\section{The triangular approximation to a depletion barrier: limits and scaling}

\subsection{Model and dimensionless groups}

A metal occupies $x<0$, and an n-type semiconductor of permittivity $\varepsilon$ and donor density $N$ occupies $x>0$. The conduction band is assumed to consist of $g$ isotropic parabolic valleys of mass $m$, and the same mass governs the motion inside the barrier. The donors are fully ionised and form a continuous charge, the depletion approximation is used, the image force is omitted and the bias is zero. Energies are measured from the conduction-band edge of the neutral bulk. The Fermi level lies at $\xi$ and the barrier top an assumed fixed height $\phi$ above it, so the band bending is $E_b=\phi+\xi$, which we take to be positive.

With $q$ the elementary charge, Poisson's equation gives the band edge the curvature $q^2N/\varepsilon$. The barrier, its width and the magnitude of the interface field are therefore
\begin{equation}
U_p(x)=E_b\Bigl(1-\frac{x}{W}\Bigr)^2,\qquad
W=\sqrt{\frac{2\varepsilon E_b}{q^2N}},\qquad
F=\frac{qNW}{\varepsilon}=\frac{2E_b}{qW},
\end{equation}
for $0\le x\le W$. The triangle with the same height and this maximum field is the tangent at the interface,
\begin{equation}
U_t(x)=E_b-qFx=E_b\Bigl(1-\frac{2x}{W}\Bigr),\qquad 0\le x\le \frac W2 .
\end{equation}
Each potential is zero beyond its interval. For an electron whose motion normal to the interface has energy $E$, with $0\le E\le E_b$, the WKB exponent is
\begin{equation}\label{eq:S}
S(E)=\frac{2}{\hbar}\int_0^{x_E}\sqrt{2m\,[U(x)-E]}\;dx ,
\end{equation}
where $x_E$ is the first point at which $U=E$. We take the transmission to be $D=e^{-S}$, the leading WKB form for an opaque barrier ($S\gg1$), and set $D=1$ above the top. All transmissions and resistivities below refer to this $D$.

Equation~\eqref{eq:S} contains five quantities, $\hbar$, $m$, $q^2N/\varepsilon$, $E_b$ and $E$, built from three dimensions, so there are two dimensionless groups. The first three quantities define a frequency $\omega=(q^2N/m\varepsilon)^{1/2}$, a length $\ell=(\hbar/m\omega)^{1/2}$ and an energy $E_{00}=\hbar\omega/2$. We choose
\begin{equation}
\lambda=\frac{E_b}{E_{00}}=\frac{W^2}{\ell^2},\qquad u=\frac{E}{E_b},\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}} .
\end{equation}
Both $S$ and $\lambda$ are proportional to $1/\hbar$, while $u$ is free of $\hbar$. Each exponent is thus $\lambda$ times a function of $u$, and their ratio depends on $u$ alone. The occupation of the states adds two more groups, $\xi/E_b$ and $t=E_{00}/k_BT$.

\subsection{The band edge and the parameter $\lambda$}

With $z=x/W$ and $\sqrt{2mE_b}\,W/\hbar=\lambda$, the exponents at $E=0$ are
\begin{equation}\label{eq:edge}
S_p=2\lambda\int_0^1(1-z)\,dz=\frac{E_b}{E_{00}},\qquad
S_t=2\lambda\int_0^{1/2}\sqrt{1-2z}\;dz=\frac23\,\frac{E_b}{E_{00}} .
\end{equation}
The triangular exponent is one third too small, whatever the doping, mass or height. The region $W/2<x<W$, which the triangle omits, accounts for $\lambda/4$ of the deficit. The remaining $\lambda/12$ comes from the inner half, where the tangent lies below the parabola.

The band-edge transmission is too large by the factor
\begin{equation}
\frac{D_t}{D_p}=e^{\lambda/3},\qquad
\lambda=\frac{2E_b}{q\hbar}\sqrt{\frac{m\varepsilon}{N}} .
\end{equation}
For $\lambda\ll1$ this is $1+\lambda/3+O(\lambda^2)$, but neither barrier is then opaque. The factor passes $e$ at $\lambda=3$, and at fixed $E_b$ its logarithm grows as $N^{-1/2}$ with decreasing doping. If a given band-edge exponent is interpreted with the triangle, the other parameters being held fixed, the inferred $E_b$ is too large by a factor $3/2$, or the inferred mass by a factor $9/4$.

\subsection{Dependence on energy}

Let $s=\sqrt{1-u}$, which runs from 0 at the top to 1 at the band edge. The substitution $w=1-z$ gives $S_p=2\lambda\int_{\sqrt u}^1\sqrt{w^2-u}\,dw$. Since $\ln[(1+s)/\sqrt u]=\operatorname{artanh}s$, the two exponents are
\begin{equation}\label{eq:f}
S_p=\lambda f(s),\qquad f(s)=s-(1-s^2)\operatorname{artanh}s,\qquad
S_t=\tfrac23\lambda s^3 .
\end{equation}
Integrating $f'(s)=2s\operatorname{artanh}s$ term by term yields
\begin{equation}\label{eq:series}
f(s)=\sum_{n=1}^{\infty}\frac{2s^{2n+1}}{4n^2-1}
=\frac23s^3+\frac2{15}s^5+\frac2{35}s^7+\cdots .
\end{equation}
The triangle is the first term of a series of positive terms. Hence the absolute error $\Delta S=S_p-S_t$ and the relative error $\delta=\Delta S/S_p$ both increase with $s$, and their band-edge values $\lambda/3$ and $1/3$ are their maxima.

Near the top, division of the series gives
\begin{equation}
\delta=\frac{s^2}{5}+\frac{8s^4}{175}+O(s^6),\qquad
\Delta S=\frac{2}{15}\lambda s^5\Bigl[1+\frac37s^2+O(s^4)\Bigr].
\end{equation}
Near the band edge, $\operatorname{artanh}s=\frac12\ln(4/u)+O(u)$, so $f=1-\frac u2[1+\ln(4/u)]+O(u^2)$. With $s^3=1-3u/2+O(u^2)$ this leads to
\begin{equation}
\delta=\frac13-\frac u3\Bigl[\ln\frac4u-2\Bigr]+O(u^2\ln^2u).
\end{equation}
The logarithm makes $\delta$ leave the value $1/3$ with infinite slope. We place the crossover between the two regimes at $\delta=1/6$, which Eq.~\eqref{eq:f} puts at $u=0.327$.

The error in the transmission is set by $\Delta S$ and has a crossover of its own. For $\lambda\gg1$, the barrier becomes opaque ($S_p=1$) at a depth below the top of $s^2\simeq[3/(2\lambda)]^{2/3}$, in units of $E_b$, whereas $\Delta S$ reaches 1 at $s^2\simeq[15/(2\lambda)]^{2/5}$. The ratio of the second depth to the first grows as $\lambda^{4/15}$. Between them lies a window in which the barrier is opaque and the triangle gives the transmission to within a factor $e$.

\subsection{Dependence on doping at zero temperature}

At $T=0$ the Fermi level is $\xi_0=\hbar^2(3\pi^2N/g)^{2/3}/2m$. At fixed $\phi$ the doping then enters through two ratios, each with its own density scale:
\begin{equation}
y=\frac{\xi_0}{\phi}=\Bigl(\frac{N}{N_\xi}\Bigr)^{2/3},\qquad
\frac{\phi}{E_{00}}=\Bigl(\frac{N_0}{N}\Bigr)^{1/2},
\end{equation}
\begin{equation}
N_\xi=\frac{g}{3\pi^2}\Bigl(\frac{2m\phi}{\hbar^2}\Bigr)^{3/2},\qquad
N_0=\frac{4m\varepsilon\phi^2}{q^2\hbar^2}.
\end{equation}
At the Fermi level $s$ takes the value $s_F=\sqrt{\phi/E_b}=(1+y)^{-1/2}$, and $\lambda=(1+y)\phi/E_{00}$. Equation~\eqref{eq:f} becomes
\begin{equation}\label{eq:fermi}
S_p=\frac{\phi}{E_{00}}\Bigl[\sqrt{1+y}-y\operatorname{arsinh}\frac1{\sqrt y}\Bigr],\qquad
S_t=\frac{\phi}{E_{00}}\,\frac{2}{3\sqrt{1+y}} .
\end{equation}
We write $\Delta S_F$ for the difference of the exponents at the Fermi level. Its expansion for light doping is
\begin{equation}\label{eq:low}
\Delta S_F=\frac{\phi}{3E_{00}}\Bigl[1-\frac y2\Bigl(3\ln\frac4y-5\Bigr)+O(y^2)\Bigr],\qquad y\ll1,
\end{equation}
so the band-edge law $\Delta S_F\propto N^{-1/2}$ is recovered, with a relative correction of order $N^{2/3}\ln N$. For heavy doping, Eq.~\eqref{eq:series} gives
\begin{equation}\label{eq:high}
\Delta S_F=\frac{2\phi}{15E_{00}}\,y^{-3/2}\Bigl[1-\frac{15}{14y}+O(y^{-2})\Bigr],\qquad y\gg1 .
\end{equation}
Here $\Delta S_F\propto N^{-3/2}$ and $S_p\propto N^{-5/6}$, so the relative error falls as $1/(5y)$. The two regimes meet near $N=N_\xi$.

By Eq.~\eqref{eq:series}, both $S_p$ and $\Delta S_F$ are $\phi/E_{00}$ times a series in positive powers of $s_F$ with positive coefficients, and both therefore decrease monotonically with $N$. There is consequently one density $N_1$ at which $\Delta S_F=1$, and one higher density $N_2$ at which $S_p=1$ and the barrier ceases to be opaque.

\subsection{Dependence on temperature}

At finite temperature $\xi$ follows from bulk neutrality,
\begin{equation}\label{eq:neutral}
N=2g\Bigl(\frac{mk_BT}{2\pi\hbar^2}\Bigr)^{3/2}\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt v\;dv}{1+e^{\,v-\xi/k_BT}} .
\end{equation}
Let transverse momentum be conserved, and let $n_F$ be the Fermi function. Integrating $-\partial n_F/\partial E$ over the transverse energy leaves $n_F(E)$, so the zero-bias conductance is $\int D\,n_F\,dE$ times a factor independent of the barrier shape. The ratio of the two contact resistivities is then
\begin{equation}\label{eq:R}
R=\frac{\rho_p}{\rho_t}=\frac{\int_0^\infty D_t\,n_F\,dE}{\int_0^\infty D_p\,n_F\,dE},\qquad 1<R<e^{\lambda/3},
\end{equation}
where the bounds follow from $0\le\Delta S\le\lambda/3$.

The Fermi function lies between one half and one times $\exp[-\max(E-\xi,0)/k_BT]$. Each integral is therefore governed by
\begin{equation}
\Phi=\min_E\Bigl[S(E)+\frac{\max(E-\xi,0)}{k_BT}\Bigr].
\end{equation}
For $\lambda\to\infty$ at fixed $t$ and $\xi/E_b$, Laplace's method gives $\ln R=\Delta\Phi+O(\ln\lambda)$, with $\Delta\Phi=\Phi_p-\Phi_t$.

We keep $s_F=\sqrt{\phi/E_b}$ for $\xi>0$ and set $s_F=1$ for $\xi\le0$. Because $S$ falls with energy, the minimum lies at $s\le s_F$, where the bracket equals $S+\lambda t(1-s^2)-\xi/k_BT$. Its derivative with respect to $s$ is $2\lambda s(\operatorname{artanh}s-t)$ for the parabola and $2\lambda s(s-t)$ for the triangle. The minima thus lie at $s=\min(\tanh t,s_F)$ and $s=\min(t,s_F)$ respectively. With $a=\operatorname{artanh}s_F$,
\begin{equation}\label{eq:regimes}
\frac{\Delta\Phi}{\lambda}=
\begin{cases}
\tanh t-t+\frac13t^3, & t\le s_F,\\[2pt]
\tanh t-\frac23s_F^3-t(1-s_F^2), & s_F\le t\le a,\\[2pt]
f(s_F)-\frac23s_F^3, & t\ge a .
\end{cases}
\end{equation}
For $\xi>0$, field emission, meaning a minimum at the Fermi level, sets in at $t=a$ for the parabola and already at $t=s_F$ for the triangle. For $\xi\le0$, $a$ is infinite and the third regime is absent.

At high temperature the two values of $\Phi$ agree through order $t^3$, leaving
\begin{equation}\label{eq:hot}
\Delta\Phi=\frac{2}{15}\,\frac{E_bE_{00}^4}{(k_BT)^5}\Bigl[1-\frac{17}{42}t^2+O(t^4)\Bigr].
\end{equation}
At fixed $E_b$ this scales as $N^2T^{-5}$, and for large $\lambda$ it reaches 1 at $t\simeq[15/(2\lambda)]^{1/5}$. It vanishes at light doping although $\lambda/3$ diverges, because the current then passes near the top of the barrier.

For $\xi\le0$ and large $t$, the second line of Eq.~\eqref{eq:regimes} gives $\Delta\Phi=\lambda[\frac13-2e^{-2t}+O(e^{-4t})]$, which returns to the band-edge result. At fixed $E_b$ and $T$ we have $\lambda=E_b/(k_BT\,t)$, so $\Delta\Phi$ first rises and then falls with doping. Setting the derivative of $(\tanh t-\frac23)/t$ to zero locates the maximum for $\xi\le0$:
\begin{equation}
\frac{t_*}{\cosh^2t_*}=\tanh t_*-\frac23,\qquad
t_*=1.57,\qquad
\Delta\Phi_{\max}=0.159\,\frac{E_b}{k_BT}.
\end{equation}

For $\xi>0$ and $t>a$, the prefactor of $R$ follows in the limit $\lambda\to\infty$ by linearising $S$ about the Fermi level. The slopes $-dS/dE$ are $a/E_{00}$ for the parabola and $s_F/E_{00}$ for the triangle. Extending the integrals to $E=-\infty$ requires $s_F\xi/E_{00}\gg1$. The formula $\int_{-\infty}^{\infty}e^{bv}\,dv/(1+e^v)=\pi/\sin\pi b$, valid for $0<b<1$, then gives
\begin{equation}\label{eq:cold}
R\simeq e^{\Delta S_F}\frac{\sin(\pi a/t)}{\sin(\pi s_F/t)}
=\frac{a}{s_F}\,e^{\Delta S_F}\Bigl[1-\frac{\pi^2(a^2-s_F^2)}{6t^2}+O(t^{-4})\Bigr].
\end{equation}
At fixed $\xi$, the leading thermal correction lowers $R$ and is quadratic in $T$.

\subsection{Numbers for a model of NiSi on n-Si}

Take $N=1.0 \times 10^{20}\,\mathrm{cm^{-3}}$, $T=300$~K and $\varepsilon=11.7\,\varepsilon_0$, the compiled static value for Si (Ioffe Institute). The assumed parameters are $\phi=0.6$~eV, $m=0.3\,m_e$ and $g=6$, with $m_e$ the free-electron mass; these and $\varepsilon$ are held fixed when $N$ or $T$ is varied. The silicide enters through $\phi$, and the results are those of the model.

The natural scales are $E_{00}=99.1$~meV and $\ell=1.13$~nm. Equation~\eqref{eq:neutral} gives $\xi=71.2$~meV, whence $E_b=0.671$~eV, $W=2.95$~nm and $F=0.456$~V/nm. The band-edge exponents of Eq.~\eqref{eq:edge} are $S_p=6.77$ and $S_t=4.52$, and the triangle overestimates that transmission by a factor $9.56$. The Fermi level lies at $u=0.106$, where $S_p=5.12$ and $S_t=3.82$. There the relative error is $\delta=0.255$ and the transmission ratio is $3.68$.

Since $t=3.83$ exceeds both $a=1.79$ and $s_F=0.945$, both barriers are in field emission. Numerical integration of Eq.~\eqref{eq:R} gives $R=3.86$, the factor by which the triangle underestimates the contact resistivity. The sine formula in Eq.~\eqref{eq:cold} gives $5.23$; its condition is not met here, as $s_F\xi/E_{00}=0.68$.

At $T=0$ the same doping has $y=0.132$. The leading term of Eq.~\eqref{eq:low} is $2.02$, its first correction brings it to $1.32$, and Eq.~\eqref{eq:fermi} gives $\Delta S_F=1.26$. The crossover densities are $N_1=1.4 \times 10^{20}\,\mathrm{cm^{-3}}$, $N_2=1.3 \times 10^{21}\,\mathrm{cm^{-3}}$ and $N_\xi=2.1 \times 10^{21}\,\mathrm{cm^{-3}}$. Because $N_2<N_\xi$, the regime of Eq.~\eqref{eq:high} lies outside the opaque range for these parameters.

The plot below shows $S_p$ at the Fermi level and $\Delta S_F$ against $N$ at $T=0$, for $\phi=0.6$~eV, $m=0.3\,m_e$ and $g=6$, together with the leading terms of Eqs.~\eqref{eq:low} and~\eqref{eq:high}. The error $\Delta S_F$ stays below both limiting laws as it steepens from $N^{-1/2}$ towards $N^{-3/2}$. Only between $N_1$ and $N_2$ is the barrier opaque ($S_p>1$) while the triangle gives the transmission to within a factor $e$ ($\Delta S_F<1$).

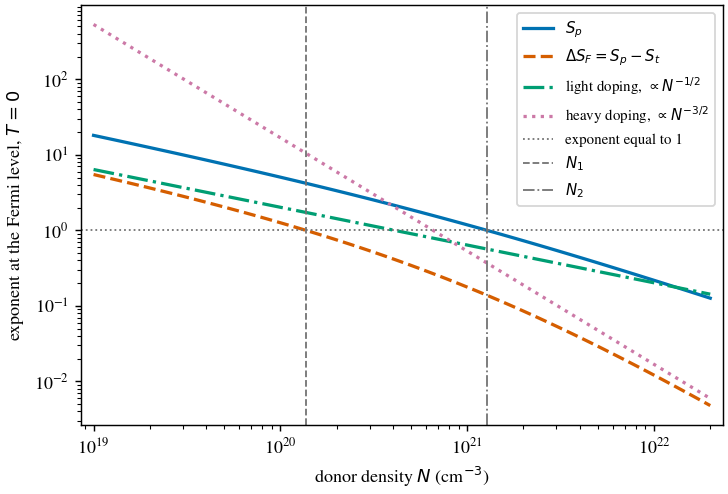

At $300$~K, the value $t=t_*$ is reached at $N=1.7 \times 10^{19}\,\mathrm{cm^{-3}}$, where $\xi<0$. The three rows of the following table, each with $\xi$ from Eq.~\eqref{eq:neutral} and $R$ from Eq.~\eqref{eq:R}, fall in the three successive regimes of Eq.~\eqref{eq:regimes}.
\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ ($\mathrm{cm^{-3}}$) & $\xi$ (meV) & $t$ & $\lambda/3$ & $\Delta\Phi$ & $\ln R$\\
\hline
$1.0 \times 10^{18}$ & $-82.6$ & $0.383$ & $17.4$ & $0.054$ & $0.16$\\
$1.0 \times 10^{19}$ & $-19.7$ & $1.21$ & $6.17$ & $3.16$ & $2.31$\\
$1.0 \times 10^{20}$ & $71.2$ & $3.83$ & $2.26$ & $1.30$ & $1.35$\\
\hline
\end{tabular}
\end{center}
The band-edge deficit $\lambda/3$ falls down the table, whereas the error in the resistivity is largest in the middle row. At the lightest doping, thermal activation moves the current towards the top of the barrier, where Eq.~\eqref{eq:hot} applies. At the heaviest, $\lambda$ is smaller and the Fermi level has risen above the band edge, and both changes reduce $\Delta S_F$.